# Effective interstitial diffusivity in carbon-doped silicon

A boron extension co-implanted with carbon is annealed at 950 °C. The implantation has left excess silicon self-interstitials, which are either free or bound in mobile complexes with carbon. Let $C_I$ and $C_c$ be the concentrations of free interstitials and of complexes, $D_I$ and $D_c$ their diffusivities, and $C_s$ the concentration of substitutional carbon. Each complex contains one interstitial and one carbon atom and forms by

$$
I + C_{\text{sub}} \rightleftharpoons \text{complex}.
$$

The substitutional carbon is immobile, and $C_s$ is uniform and constant. Local equilibrium means $C_c = K C_s C_I$, where $K$ has the dimension of a volume. With the dimensionless trapping ratio $\kappa = K C_s$, the result to be derived is

$$
D_{\text{eff}} = \frac{D_I + \kappa D_c}{1+\kappa}, \qquad \kappa = K C_s .
$$

It governs the total excess of interstitials, free and bound. Depth $x$ is the one spatial coordinate, and fluxes are positive toward larger $x$. Recombination with vacancies, exchange with extended defects and storage of interstitials by boron are left out of the balance.

## First derivation: conservation and local equilibrium

Let $k_f C_s C_I$ be the rate of complex formation per volume and $k_r C_c$ the rate of dissociation. Write $a = k_f C_s$ for the capture rate of one free interstitial and $b = k_r$ for the release rate of one complex. At equilibrium the two reaction rates are equal, so $K = k_f/k_r$ and $\kappa = a/b$.

Let $C_I^*$ and $C_c^* = \kappa C_I^*$ be the uniform equilibrium concentrations. The excesses are

$$
u = C_I - C_I^*, \qquad v = C_c - C_c^* .
$$

Fick's law and first-order kinetics give

$$
\frac{\partial u}{\partial t} = D_I\frac{\partial^2 u}{\partial x^2} - a u + b v,
$$

$$
\frac{\partial v}{\partial t} = D_c\frac{\partial^2 v}{\partial x^2} + a u - b v .
$$

The equilibrium terms have cancelled because $aC_I^* = bC_c^*$. Adding the equations removes the reaction terms, since a reaction changes the state of an interstitial but not the number of interstitials:

$$
\frac{\partial (u+v)}{\partial t}
= \frac{\partial^2}{\partial x^2}\left(D_I u + D_c v\right).
$$

Subtracting $C_c^*=\kappa C_I^*$ from the local equilibrium condition gives $v=\kappa u$. The total excess is therefore

$$
N = u+v = (1+\kappa)u .
$$

Since $\kappa$ is uniform, $u=N/(1+\kappa)$ may be inserted under the derivatives:

$$
\frac{\partial N}{\partial t}
= (D_I+\kappa D_c)\frac{\partial^2 u}{\partial x^2}
= \frac{D_I+\kappa D_c}{1+\kappa}\frac{\partial^2 N}{\partial x^2}.
$$

This is the diffusion equation for $N$ with the stated $D_{\text{eff}}$. Division by $1+\kappa$ shows that $u$ obeys the same equation, and so does $v=\kappa u$.

The numerator and denominator have separate origins. The total flux is

$$
J = -(D_I+\kappa D_c)\frac{\partial u}{\partial x},
$$

so the numerator measures transport per unit gradient of free interstitials. The denominator measures storage, because raising $u$ by one unit raises $N$ by $1+\kappa$ units.

### The reaction rate that local equilibrium requires

The two species spread at the common diffusivity $D_{\text{eff}}$ although their own diffusivities differ. A net reaction must compensate for the difference. Let $r=au-bv$ be the net capture rate per volume. The equation for $v$, with $v=\kappa u$ in its derivatives, requires

$$
r = \kappa(D_{\text{eff}}-D_c)\frac{\partial^2u}{\partial x^2}
= \frac{\kappa(D_I-D_c)}{1+\kappa}\frac{\partial^2u}{\partial x^2}.
$$

A nonzero $r$ needs a small departure from equilibrium, $u-v/\kappa=r/a$. For a sinusoidal profile of wave number $q$, $\partial^2u/\partial x^2=-q^2u$. Using $a=\kappa b$, the leading relative departure has the magnitude

$$
\left|\frac{u-v/\kappa}{u}\right|
= \frac{|D_I-D_c|q^2}{\lambda},
\qquad \lambda=a+b=b(1+\kappa).
$$

Local equilibrium is thus consistent when $|D_I-D_c|q^2\ll\lambda$: the exchange must be fast compared with the differential spreading of the two species.

## Second derivation: the random path of one interstitial

The second method follows a single excess interstitial and does not impose $v=\kappa u$. The interstitial alternates at random between two states. While free, it is captured with probability $a\,dt$ in a time $dt$. While bound, it is released with probability $b\,dt$. These probabilities do not depend on its position or earlier history. Between changes of state it performs Brownian motion with diffusivity $D_I$ or $D_c$, and a change of state causes no displacement.

### Mean time in each state

Let $n(t)=1$ if the interstitial is bound and $n(t)=0$ if it is free. The probability $p(t)$ of the bound state obeys

$$
\frac{dp}{dt}=a(1-p)-bp .
$$

With $p(0)=p_0$, the solution is

$$
p(t)=p_\infty+(p_0-p_\infty)e^{-\lambda t},
\qquad p_\infty=\frac{a}{a+b}=\frac{\kappa}{1+\kappa}.
$$

For a given history of states, the displacement $X(t)$ is a sum of independent Gaussian increments. Its conditional variance is

$$
2\int_0^t\left[D_I+(D_c-D_I)n(s)\right]ds .
$$

The conditional mean is zero. Averaging over histories replaces $n(s)$ by $p(s)$, and integration gives

$$
\langle X^2\rangle
=2D_\infty t
+2(D_c-D_I)(p_0-p_\infty)\frac{1-e^{-\lambda t}}{\lambda},
$$

where

$$
D_\infty=(1-p_\infty)D_I+p_\infty D_c
=\frac{D_I+\kappa D_c}{1+\kappa}.
$$

The first term grows linearly in time, while the second is bounded. The long-time slope of the mean square displacement is therefore $2D_\infty$, and $D_\infty$ equals $D_{\text{eff}}$.

### From the mean square to the whole distribution

A diffusion equation requires a Gaussian distribution of displacements as well as the correct variance. Define the fraction of time spent bound,

$$
\theta=\frac1t\int_0^t n(s)\,ds .
$$

For $s<s'$, the solution for $p(t)$, started from the state at time $s$, gives

$$
\langle n(s')-p_\infty\mid n(s)\rangle
=e^{-\lambda(s'-s)}[n(s)-p_\infty].
$$

Multiplication by $n(s)-p_\infty$ and averaging give a correlation no larger than $e^{-\lambda(s'-s)}$, because $[n(s)-p_\infty]^2\le1$. Hence

$$
\langle(\theta-p_\infty)^2\rangle
\le\frac{2}{t^2}\int_0^tds'\int_0^{s'}ds\,e^{-\lambda(s'-s)}
=\frac{2(\lambda t-1+e^{-\lambda t})}{(\lambda t)^2}
\le\frac{2}{\lambda t}.
$$

The time fraction converges to $p_\infty$ for either initial state.

Now consider the scaled displacement $X/\sqrt t$. Its characteristic function at a fixed real argument $z$ is the average of the conditional Gaussian characteristic functions:

$$
\phi_t(z)=\left\langle
\exp\left\{-z^2[D_I+(D_c-D_I)\theta]\right\}
\right\rangle .
$$

For nonnegative numbers $A$ and $B$, $|e^{-A}-e^{-B}|\le|A-B|$. The mean of $|\theta-p_\infty|$ does not exceed its root mean square, so

$$
\left|\phi_t(z)-e^{-z^2D_{\text{eff}}}\right|
\le z^2|D_I-D_c|\sqrt{\frac{2}{\lambda t}}
\longrightarrow0 .
$$

By Lévy's continuity theorem, $X/\sqrt t$ converges in distribution to a Gaussian of zero mean and variance $2D_{\text{eff}}$. This is the scaled displacement law of the diffusion equation with diffusivity $D_{\text{eff}}$. The excess profile is the sum of the contributions of independent interstitials, so on long time scales it spreads by the same law.

## Limits and a numerical model

The formula is an average of $D_I$ and $D_c$ with weights $1/(1+\kappa)$ and $\kappa/(1+\kappa)$. It gives $D_I$ for $\kappa\to0$ and $D_c$ for $\kappa\to\infty$. For immobile complexes it becomes $D_I/(1+\kappa)$.

Consider a model layer with $C_s=$ 10²⁰ cm$^{-3}$. The temperature is 1223.15 K. Let

$$
K=\Omega\exp\left(\frac{E_b}{k_BT}\right),
$$

with an assumed reaction volume $\Omega=$ 2 × 10⁻²³ cm$^3$ and an assumed binding energy $E_b=$ 1.0 eV. Then $K=$ 2.64 × 10⁻¹⁹ cm$^3$ and $\kappa=$ 26.4. The assumed diffusivities are $D_I=$ 10⁻⁶ cm$^2$/s and $D_c=$ 10⁻⁸ cm$^2$/s. They give

$$
D_{\text{eff}} = 4.62 × 10⁻⁸\ \text{cm}^2/\text{s}.
$$

The ratio $D_{\text{eff}}/D_I$ is 0.0462. Complexes carry the fraction $\kappa D_c/(D_I+\kappa D_c)=$ 0.209 of the total flux.

How far can trapping by carbon lower the effective diffusivity? The plot shows $D_{\text{eff}}$ against $\kappa$ for $D_I=$ 10⁻⁶ cm$^2$/s and $D_c=$ 10⁻⁸ cm$^2$/s, together with the result $D_I/(1+\kappa)$ for immobile complexes. The curves coincide at small $\kappa$ and differ by a factor of 2 at $\kappa=D_I/D_c=$ 100, beyond which $D_{\text{eff}}$ levels off at $D_c$ while the curve for immobile complexes keeps falling.

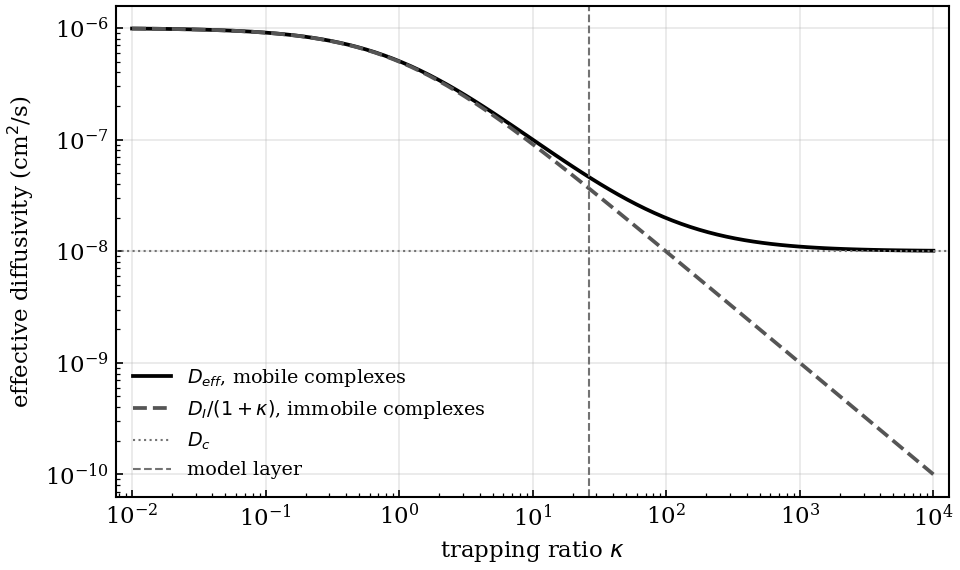

For a spreading length $L=$ 100 nm, the time $L^2/(2D_{\text{eff}})$ is 1.08 ms. The corresponding time with $D_I$ alone is 0.0500 ms. An assumed release rate $b=$ 10⁶ s$^{-1}$ gives $\lambda=$ 2.74 × 10⁷ s$^{-1}$. At $q=1/L$ the relative departure from local equilibrium is 3.6 × 10⁻⁴. For an interstitial that starts free, the bounded term in $\langle X^2\rangle$ at time $L^2/(2D_{\text{eff}})$ is a fraction 7.0 × 10⁻⁴ of the linear term. Both fractions are below one percent in this model.

### Consistency of uniform carbon

Capture and release change $C_s$ at the rate $-r$. Dividing the expression for $r$ by $\partial N/\partial t=(D_I+\kappa D_c)\partial^2u/\partial x^2$ gives, at fixed depth and to leading order,

$$
\Delta C_s=-\left[
\frac{\kappa}{1+\kappa}-\frac{\kappa D_c}{D_I+\kappa D_c}
\right]\Delta N .
$$

For $D_c\le D_I$ the bracket lies between zero and $\kappa/(1+\kappa)$. Without production of interstitials, a nonnegative excess stays between zero and its initial maximum $N_{\max}$. Thus $|\Delta C_s|\le v_{\max}\le N_{\max}$, where $v_{\max}=\kappa N_{\max}/(1+\kappa)$.

The change of $C_s$ adds $k_f(C_I^*+u)\,\Delta C_s$ to the capture rate. The part with $u$ is small against $k_fC_su$ when $N_{\max}\ll C_s$. Since $k_fC_I^*=k_rC_c^*/C_s$, the part with $C_I^*$ is at most $k_rv_{\max}C_c^*/C_s$, which is small against the largest excess release rate $k_rv_{\max}$ when $C_c^*\ll C_s$. Constant $C_s$ is therefore consistent when $N_{\max}\ll C_s$ and $C_c^*\ll C_s$. This is the meaning of unsaturated carbon here. An assumed maximum free excess of 10¹⁶ cm$^{-3}$ gives $N_{\max}/C_s=(1+\kappa)u_{\max}/C_s=$ 0.0027.

### Consequence for the boron profile

Let the boron diffusivity be proportional to the free interstitial concentration, $D_B=D_B^*C_I/C_I^*$, where $D_B^*$ is its equilibrium value. The additional boron diffusion at depth $x$ is then set by the exposure

$$
A(x)=\int_0^\infty u(x,t)\,dt,
\qquad
\int_0^\infty(D_B-D_B^*)\,dt=\frac{D_B^*}{C_I^*}A(x).
$$

Take a half-space $x>0$ with uniform carbon and a surface that keeps $u=0$ at $x=0$. An excess of $Q$ interstitials per area starts at depth $x_0$. Integrating the conservation equation over all time gives

$$
(D_I+\kappa D_c)\frac{d^2A}{dx^2}=-Q\,\delta(x-x_0).
$$

One-dimensional diffusion reaches the surface with probability one, so the whole amount $Q$ leaves there and $(D_I+\kappa D_c)A'(0)=Q$. With $A(0)=0$, the solution is

$$
A(x)=\frac{Q\min(x,x_0)}{D_I+\kappa D_c}.
$$

The storage factor $1+\kappa$ has cancelled. If the complexes are immobile, carbon delays the removal of the excess but leaves the completed exposure unchanged at fixed $Q$. Mobile complexes reduce it by the factor $D_I/(D_I+\kappa D_c)$, which is 0.791 in the numerical model. A small $D_{\text{eff}}$ therefore does not by itself imply an equally small total boron displacement. If the anneal ends before the excess has left, the exposure is the integral up to that time and depends on the delay as well.

## What each route assumes

Both routes use uniform, constant $C_s$, position-independent $D_I$, $D_c$ and $K$, one interstitial per complex, and no production or loss of interstitials within the layer. Both are linear in the excess, which requires unsaturated carbon.

**Conservation route.** This route assumes Fick's law for each species and imposes $v=\kappa u$ at every depth and time considered. The value of $D_{\text{eff}}$ then requires the equilibrium constant $K$ but neither reaction rate separately. The rates enter through the consistency condition $|D_I-D_c|q^2\ll\lambda$. The derivation is local, so it also applies in a bounded layer when the boundary conditions are compatible with $v=\kappa u$. Uniform $\kappa$ is needed in the step from $u$ to $N$: otherwise $\partial N/\partial x$ contains the additional term $u\,\partial\kappa/\partial x$.

**Random-path route.** This route assumes independent interstitials, memoryless capture and release, Brownian motion within each state, and no displacement at a change of state. Its path is unbounded. It does not require equilibrium at the start: the ratio of the mean times spent bound and free approaches $\kappa$ as $t\to\infty$. The Gaussian law follows in the limit $t\to\infty$ at fixed $X/\sqrt t$.

The first route obtains $D_{\text{eff}}$ as transport divided by storage. The second obtains it as a time average over the two states. They agree because the equilibrium ratio of concentrations, $\kappa=a/b$, is also the long-time ratio of the times that one interstitial spends bound and free.